Response of an oxygen charge-state spectrum to the conditions in a microwave mirror source

The balance

Consider a uniform, steady plasma held in a magnetic mirror and heated by microwaves. Its electrons have density n_e and a Maxwellian distribution of temperature T, expressed in energy units. Oxygen is present as atoms of density n₀ and as their ions. It is a minority in a support gas, and we treat n₀, n_e, T and the ion loss times as independent parameters. An ionising collision removes one electron, with rate coefficient K_q for the step from charge q to q + 1. Ions of charge q leave the plasma with loss time τ_q. Recombination and charge exchange are omitted.

For q ≥ 1 the density n_q is steady when production equals further ionisation plus loss:

n_e K_(q−1) n_(q−1) = n_e K_q n_q + n_q/τ_q.

Hence

n_q/n_(q−1) = n_e K_(q−1) τ_q/(1 + n_e K_q τ_q).   (1)

No state is fed from above, so O⁺ to O⁴⁺ can be found without solving for the higher states. Define

x_q = n_e K_q τ_q,   p_q = x_q/(1 + x_q),   f_q = 1/(1 + x_q).

Here p_q is the probability that an ion of charge q is ionised again, and f_q = 1 − p_q the probability that it escapes first. Ions are created at the rate S = n_e K₀ n₀ per unit volume. Repeated use of (1) gives the loss rate per unit volume,

Γ_q = n_q/τ_q = S p₁ ⋯ p_(q−1) f_q,   (2)

with Γ₁ = S f₁. Every ion escapes in some charge state, so the Γ_q of all states add up to S. We take the extracted current to be I_q = q e V Γ_q, where e is the elementary charge and V is a fixed effective volume common to all charges.

The reference state

All parameters of the following model of oxygen are assumed, and the numerical results belong to this model. For electron energy E above a threshold χ_q, take the cross-section σ_q = A ξ_q ln(E/χ_q)/(E χ_q), with A = 4 × 10⁻¹⁴ cm² eV² and ξ_q = 6 − q active electrons. Averaging σ_q times the nonrelativistic electron speed over the Maxwellian gives

K_q = [8/(π m T)]^(1/2) (A ξ_q/χ_q) E₁(u_q),   u_q = χ_q/T,   (3)

where m is the electron mass and E₁(u) is the integral of exp(−t)/t from u to infinity.

Assume T = 50 eV, n_e = 4 × 10¹¹ cm⁻³, n₀ = 10⁷ cm⁻³, a common loss time τ = 1 ms for all charges, and the thresholds in the table.

Species | χ_q (eV) | K_q (cm³/s) | x_q | Γ_q/S
O | 15 | 1.37 × 10⁻⁷ | – | –
O⁺ | 35 | 2.02 × 10⁻⁸ | 8.09 | 0.110
O²⁺ | 55 | 5.12 × 10⁻⁹ | 2.05 | 0.292
O³⁺ | 75 | 1.51 × 10⁻⁹ | 0.606 | 0.372
O⁴⁺ | 115 | 2.14 × 10⁻¹⁰ | 0.0856 | 0.208

The remaining fraction, 0.0178, escapes with charge above 4. The total oxygen ion density is Sτ and no oxygen ion has charge above 8, so oxygen supplies at most 1.1 percent of the electrons, consistent with the minority premise.

Question

How do the four currents respond when one of the following is doubled, with the other parameters fixed?

(a) The atom density n₀.
(b) All the loss times.
(c) The electron density n_e.
(d) The electron temperature T.
(e) The loss time τ₃ alone.

Prediction by reasoning

(a) The atom density enters S but none of the probabilities. Every current doubles and the spectrum keeps its shape.

(b) Longer confinement leaves S unchanged, so it redistributes a fixed flow of ions. O⁺ has the same supply and a smaller chance of escape, so its current falls. For each higher state two effects compete: more ions reach it, but a smaller fraction of them leave in it. Since x₁ is large, most ions already reach O²⁺, whose supply can grow little; its current should fall. Since x₄ is small, most O⁴⁺ ions still escape as such, and the larger supply should raise that current. O³⁺ lies between these cases.

(c) The electron density enters x_q just as τ_q does, but it also multiplies S. Each current is therefore twice that in (b). In (b) every p_j rises and f_q stays above half its former value, so in (c) all four currents rise.

(d) Heating should favour the steps with high thresholds. With x₁ large, I₁ varies nearly as K₀/K₁ and should fall. O⁴⁺ gains from the faster steps below it and should rise. The two middle states require calculation.

(e) O⁺ and O²⁺ lie upstream and are unaffected. An O³⁺ ion has longer to be ionised again, so I₃ falls and I₄ rises.

Calculation

Since d ln p = f d ln x and d ln f = −p d ln x, equation (2) gives

d ln I_q = d ln S + Σ_(j<q) f_j d ln x_j − p_q d ln x_q,   (4)

where sums and products over j start at 1.

For (b), multiply all loss times by λ. Equation (2) yields

I_q(λ)/I_q(1) = λ^(q−1) Π_(j≤q) (1 + x_j)/(1 + λx_j),   (5)

and the logarithmic slope is

s_q = d ln I_q/d ln τ = Σ_(j≤q) f_j − 1.   (6)

For 1 ≤ q ≤ 4, where K_q is positive, s_q falls monotonically from q − 1 to −1 as τ grows from zero to infinity. Each of the currents of O²⁺ to O⁴⁺ thus has a single maximum, at f₁ + ⋯ + f_q = 1. Because s_(q+1) − s_q = f_(q+1) is positive, the maxima occur at longer times for higher charges. For O²⁺ the condition reduces to x₁x₂ = 1, or τ = 0.246 ms. Solving it for O³⁺ and O⁴⁺ gives 1.12 ms and 5.66 ms.

The O⁺ current falls steadily as confinement lengthens, while O²⁺, O³⁺ and O⁴⁺ peak in turn. The figure shows the fractions Γ_q/S, each proportional to its current, against the common loss time at T = 50 eV and n_e = 4 × 10¹¹ cm⁻³. The vertical lines mark the reference time of 1 ms and its double: both lie beyond the O²⁺ maximum and short of the O⁴⁺ maximum, but the O³⁺ maximum falls between them.

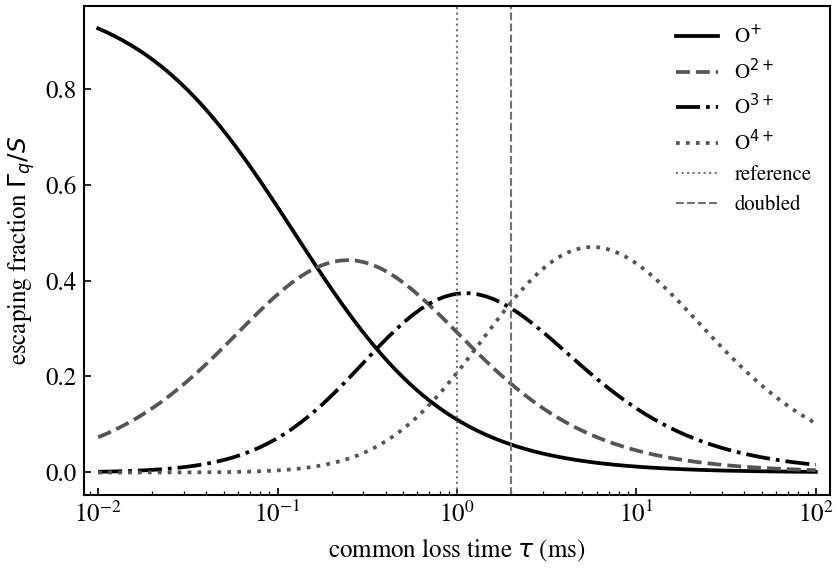

For (c), the factor n_e in S adds 1 to (6). The slope is f₁ + ⋯ + f_q, positive at every density.

For (d), differentiation of (3) gives

g_q = d ln K_q/d ln T = 1/[exp(u_q) E₁(u_q)] − 1/2.   (7)

The product exp(u) E₁(u) equals the integral of exp(−t)/(u + t) over positive t, which decreases with u. Hence g_q increases with the threshold, as anticipated. For q = 0 to 4 its values are 0.32, 0.83, 1.29, 1.73 and 2.58. Equation (4) becomes

d ln I_q/d ln T = g₀ + Σ_(j<q) f_j g_j − p_q g_q.   (8)

The effect of a full doubling follows by evaluating (3) and (2) at 2T.

For (e), the slopes are −p₃ for O³⁺ and f₃ for O⁴⁺. Doubling τ₃ multiplies I₃ by (1 + x₃)/(1 + 2x₃), and both n₃ and I₄ by twice this factor.

The logarithmic slopes of the currents at the reference state are:

Parameter | O⁺ | O²⁺ | O³⁺ | O⁴⁺
(a) n₀ | 1 | 1 | 1 | 1
(b) all τ_q | -0.89 | -0.56 | 0.06 | 0.98
(c) n_e | 0.11 | 0.44 | 1.06 | 1.98
(d) T | -0.42 | -0.46 | 0.18 | 1.71
(e) τ₃ | 0 | 0 | -0.38 | 0.62

The factors by which the currents change on doubling are:

Parameter | O⁺ | O²⁺ | O³⁺ | O⁴⁺
(a) n₀ | 2 | 2 | 2 | 2
(b) all τ_q | 0.53 | 0.63 | 0.92 | 1.70
(c) n_e | 1.06 | 1.27 | 1.84 | 3.41
(d) T | 0.79 | 0.74 | 0.92 | 1.82
(e) τ₃ | 1 | 1 | 0.73 | 1.45

Consequences

The predicted signs hold. In (b) and (d), however, O³⁺ has a positive slope and yet loses current on doubling: the finite change carries it past its maximum. Case (e) shows that density and current can move in opposite directions, since n₃ rises by the factor 1.45 while I₃ falls to 0.73 of its former value.

Of the five changes, doubling n_e gives the most O⁴⁺ current. It raises I₄/I₁ by the factor 3.22, as does doubling all loss times, because at fixed T the shape of the spectrum depends on n_e and τ through their product.

The signs also depend on what is held fixed. If the oxygen feed is fixed and completely ionised, S is constant and n₀ adjusts. Case (c) then coincides with (b), and doubling n_e multiplies the O⁺ current by 0.53 instead of 1.06.